\section*{Office hours: spacing recovered by the recess of a fully self-aligned via}

\noindent\textbf{Student.} A via as wide as its line is displaced by $d$ toward the neighbouring line, across a line space $s$. The displacement is horizontal and a recess of the lower metal is vertical. How can one make up for the other?

\medskip
\noindent\textbf{Lecturer.} Spacing is the shortest straight distance between two conductors, so a vertical gap contributes to it as well as a horizontal one. To see how much, we fix the geometry first. Two parallel lower lines, $A$ and $B$, run along $y$. Let $x$ point from $A$ to $B$, let $z$ point upward, and put $z=0$ at the top of the dielectric wall between them. Both lines have width $w$ and a rectangular cross-section, and both are recessed by $r$ below the wall top:
\begin{equation}
A:\; -w\le x\le 0,\qquad B:\; s\le x\le s+w,\qquad -H\le z\le -r,
\label{eq:lines}
\end{equation}
with $0\le r<H$. The wall fills $0<x<s$ from $z=-H$ up to $z=0$. Everything outside the conductors is insulating, and any conducting liner is counted as part of its conductor.

\medskip
\noindent\textbf{Student.} And the via?

\medskip
\noindent\textbf{Lecturer.} It belongs to line $A$, has vertical sidewalls and is displaced by $d$, with $0\le d\le s$ and $d<w$. The second condition leaves a contact of width $w-d$ on line $A$. The via etch leaves the wall intact, so the via consists of two rectangles. The upper one stands above the wall top, and the lower one fills the opened part of the recess:
\begin{eqnarray}
U:&& d-w\le x\le d,\qquad 0\le z\le h, \label{eq:upper}\\
L:&& d-w\le x\le 0,\qquad -r\le z\le 0. \label{eq:lower}
\end{eqnarray}
Here $h$ is the height of the via above the wall top. The spacing $D$ is the shortest distance from the union of $A$, $U$ and $L$ to line $B$. The upper wiring level is not part of this definition.

\medskip
\noindent\textbf{Student.} You drew a cross-section, but the via has a finite length along $y$. Could a slanted connection in the third dimension be shorter?

\medskip
\noindent\textbf{Lecturer.} No. Take a point $p$ on the first conductor and a point $q$ on $B$. Their squared distance is
\begin{equation}
|p-q|^2=(x_q-x_p)^2+(z_q-z_p)^2+(y_q-y_p)^2 .
\label{eq:three}
\end{equation}
The last term is never negative. We take line $B$ to run past the whole length of the via, so for each $p$ on the via we can choose $y_q=y_p$ and make that term zero. The same choice works between the parallel lines. The problem is therefore the one in the $xz$ plane.

\medskip
\noindent\textbf{Student.} Then start without the recess. I want to see the loss before I believe in the recovery.

\medskip
\noindent\textbf{Lecturer.} Set $r=0$. The rectangle $L$ shrinks to a part of the top surface of $A$, and the top of $B$ lies at $z=0$. Every point of the first conductor has $x_p\le d$, and every point of $B$ has $x_q\ge s$. Hence $x_q-x_p\ge s-d\ge 0$, and no distance is smaller than $s-d$. The points $(d,0)$ on the via and $(s,0)$ on $B$ attain this bound, so
\begin{equation}
D_0=s-d .
\label{eq:norecess}
\end{equation}
The whole displacement is lost from the spacing.

\medskip
\noindent\textbf{Student.} Now lower the metal. But both lines go down together. Shouldn't the relative geometry stay the same?

\medskip
\noindent\textbf{Lecturer.} Between the two lines it does. Between the via and $B$ it does not, because the displaced part of the via rests on the wall, and the wall has not moved. For $p$ in $U$ and $q$ in $B$, the ranges (\ref{eq:lines}) and (\ref{eq:upper}) give two inequalities:
\begin{equation}
x_q-x_p\ge s-d\ge 0,\qquad z_p-z_q\ge 0-(-r)=r\ge 0 .
\label{eq:gaps}
\end{equation}
Both sides of each inequality are nonnegative, so we may square them and add:
\begin{equation}
|p-q|^2\ge (s-d)^2+r^2 .
\label{eq:bound}
\end{equation}
The lower right corner of $U$, at $(d,0)$, and the upper left corner of $B$, at $(s,-r)$, turn both inequalities into equalities. The shortest distance from $U$ to $B$ is therefore
\begin{equation}
D_U=\sqrt{(s-d)^2+r^2}.
\label{eq:corner}
\end{equation}

\medskip
\noindent\textbf{Student.} Why not $(s-d)+r$? To get from the via to the neighbour I would walk along the top of the wall and then down its side.

\medskip
\noindent\textbf{Lecturer.} That is the length of a path along the interfaces. The spacing was defined by the straight segment, which we can parametrise as
\begin{equation}
x=d+(s-d)t,\qquad z=-rt,\qquad 0\le t\le 1 .
\label{eq:segment}
\end{equation}
It has $d\le x\le s$ and $-r\le z\le 0$, so it runs through the wall or along its boundary. Its length is (\ref{eq:corner}). The square of your path length exceeds the square of this length by $2(s-d)r$, which is nonnegative. Your path is thus at least as long as the segment and does not set the minimum.

\medskip
\noindent\textbf{Student.} Let me test (\ref{eq:corner}) at perfect alignment. With $d=0$ it gives $\sqrt{s^2+r^2}$, which exceeds $s$ for any $r>0$. Has the recess pushed the lines apart?

\medskip
\noindent\textbf{Lecturer.} It has not, because (\ref{eq:corner}) describes the upper part of the via and the first conductor has other parts. Every point of $A$ and of $L$ has $x_p\le 0$, while every point of $B$ has $x_q\ge s$. Their distance is at least $s$, and the facing top corners $(0,-r)$ and $(s,-r)$ of the two lines attain it. The spacing of the whole conductor is the smaller of the two minima:
\begin{equation}
D=\min\left\{\,s,\;\sqrt{(s-d)^2+r^2}\,\right\},\qquad 0\le d\le s .
\label{eq:result}
\end{equation}
At $d=0$ this gives $D=s$, as it must. At $r=0$ it gives $D=s-d$, in agreement with (\ref{eq:norecess}).

\medskip
\noindent\textbf{Student.} And at the other end, $d=s$? The edge of the via is then directly above the edge of the neighbour.

\medskip
\noindent\textbf{Lecturer.} The horizontal gap is zero and the vertical gap is $r$, so $D=\min\{s,r\}$. Without the recess the two conductors would touch.

\medskip
\noindent\textbf{Student.} Whose recess is doing the work, that of the line under the via or that of the neighbour?

\medskip
\noindent\textbf{Lecturer.} The neighbour's. In (\ref{eq:gaps}) the depth $r$ enters through the top of $B$. Suppose $A$ alone were recessed. The top corner of $B$ would then sit at $(s,0)$, level with the via corner $(d,0)$, and the spacing would be $s-d$ again.

\medskip
\noindent\textbf{Student.} You also insisted on an intact wall. Suppose the via etch digs into it.

\medskip
\noindent\textbf{Lecturer.} Let the etch lower the exposed strip $0\le x\le d$ of the wall by $e$, with $0\le e\le r$, and let via metal fill the cavity. The lowest via metal over that strip is now at $z=-e$, so the vertical gap to the top of $B$ is $r-e$. The horizontal gap is still $s-d$. The argument that led to (\ref{eq:result}) then gives
\begin{equation}
D_e=\min\left\{\,s,\;\sqrt{(s-d)^2+(r-e)^2}\,\right\}.
\label{eq:erosion}
\end{equation}
For $e=r$ this is $s-d$, and the recovery is gone. The recess helps through the height of wall that survives above the neighbour's metal.

\medskip
\noindent\textbf{Student.} Back to the intact wall, then. How much of the lost spacing comes back?

\medskip
\noindent\textbf{Lecturer.} Write $g=s-d$ for the spacing without recess. The recovered spacing is $\Delta=D-g$. As long as the square root in (\ref{eq:result}) does not exceed $s$, we can multiply and divide by the sum of the root and $g$. For $r>0$ this gives
\begin{equation}
\Delta=\sqrt{g^2+r^2}-g=\frac{r^2}{\sqrt{g^2+r^2}+g}.
\label{eq:gain}
\end{equation}

\medskip
\noindent\textbf{Student.} So does each further nanometre of recess buy the same amount?

\medskip
\noindent\textbf{Lecturer.} Differentiate (\ref{eq:gain}) at fixed $g>0$:
\begin{equation}
\frac{d\Delta}{dr}=\frac{r}{\sqrt{g^2+r^2}},\qquad
\frac{d^2\Delta}{dr^2}=\frac{g^2}{(g^2+r^2)^{3/2}}>0 .
\label{eq:slope}
\end{equation}
The slope starts at zero and rises with $r$. Equal steps of recess therefore bring growing returns, until the root reaches $s$. From there on $D=s$ and the return is zero. The recess at which this happens follows from $(s-d)^2+r^2=s^2$:
\begin{equation}
r_{\mathrm{full}}=\sqrt{s^2-(s-d)^2}=\sqrt{d\,(2s-d)} .
\label{eq:full}
\end{equation}
For $r\ge r_{\mathrm{full}}$ the recovered spacing is $\Delta=s-(s-d)=d$, which is the entire loss.

\medskip
\noindent\textbf{Student.} That threshold depends on the displacement, which I don't know in advance.

\medskip
\noindent\textbf{Lecturer.} The derivative of $d(2s-d)$ with respect to $d$ is $2(s-d)\ge 0$, so $r_{\mathrm{full}}$ does not decrease anywhere in $0\le d\le s$. It reaches its largest value, $s$, at $d=s$. A recess of depth $s$ thus restores the full line space for every displacement in the range, provided the line is deep enough to allow it and the via still lands on its line.

\medskip
\noindent\textbf{Student.} In practice I would be handed a smallest permitted spacing $m$ and asked for the overlay budget.

\medskip
\noindent\textbf{Lecturer.} Then invert the result. Let $r<m\le s$. Since $s\ge m$ already holds, the condition $D\ge m$ is equivalent to $(s-d)^2+r^2\ge m^2$. Both $s-d$ and $\sqrt{m^2-r^2}$ are nonnegative, so we may take the root:
\begin{equation}
s-d\ge\sqrt{m^2-r^2}
\quad\Longleftrightarrow\quad
d\le d_{\max}=s-\sqrt{m^2-r^2} .
\label{eq:budget}
\end{equation}
For $r=0$ the budget is $s-m$. The recess enlarges it, because $\sqrt{m^2-r^2}<m$ for $r>0$. The landing condition $d<w$ has to be met separately.

\medskip
\noindent\textbf{Student.} Let's put in numbers. Take copper lines with a space of 16 nm, a via displaced by 6 nm and a recess of 8 nm.

\medskip
\noindent\textbf{Lecturer.} We add an assumed line width of 16 nm and an assumed depth $H$ of 32 nm. They satisfy $d<w$ and $r<H$, and neither enters (\ref{eq:result}). No material property of copper enters it either. Without the recess, the spacing is
\begin{equation}
D_0=s-d=10\ \mathrm{nm}.
\end{equation}
With the recess, the corner distance is
\begin{equation}
\sqrt{(s-d)^2+r^2}=12.8\ \mathrm{nm}.
\end{equation}
This is less than the line space, so it is the smaller entry in (\ref{eq:result}) and
\begin{equation}
D=12.8\ \mathrm{nm},\qquad \Delta=D-D_0=2.81\ \mathrm{nm}.
\end{equation}

\medskip
\noindent\textbf{Student.} So part of the displacement is still missing from the spacing.

\medskip
\noindent\textbf{Lecturer.} Yes. The recess returns 46.8 percent of the lost 6 nm. Full recovery at this displacement would take $r_{\mathrm{full}}=12.5$ nm, which is deeper than the recess we have.

\medskip
\noindent\textbf{Student.} Is the partial recovery enough to matter?

\medskip
\noindent\textbf{Lecturer.} Compare it with an assumed smallest permitted spacing $m$ of 12 nm. Without the recess, the displacement may be at most $s-m=4$ nm, so the via displaced by 6 nm violates the limit. With the recess, (\ref{eq:budget}) gives $d_{\max}=7.06$ nm, and the same via satisfies it.

With the recess of 8 nm and without it, the spacing $D$ is plotted against the displacement $d$ for a line space of 16 nm. Without the recess the spacing falls from the start, whereas with it the full line space is kept at small displacements. The curve with the recess therefore reaches the limit $m$ of 12 nm at a larger displacement.

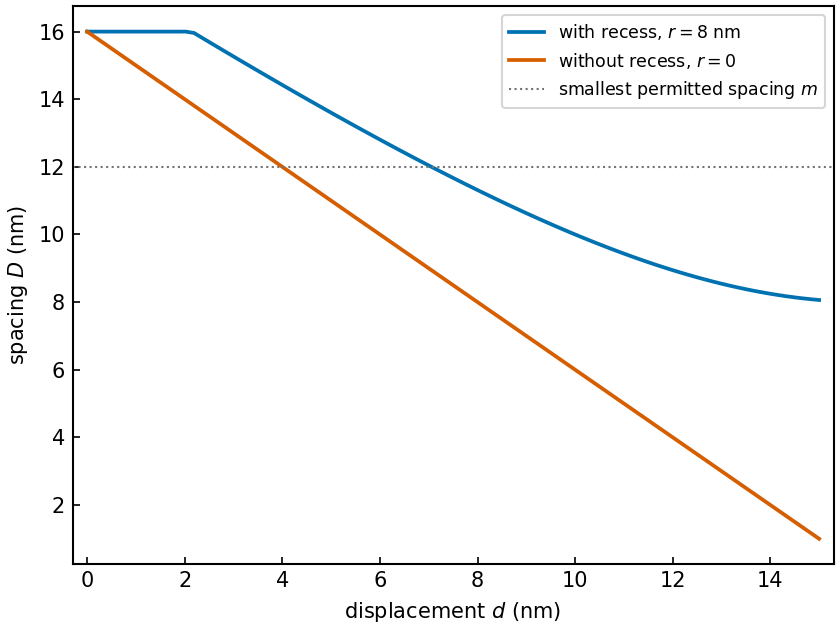

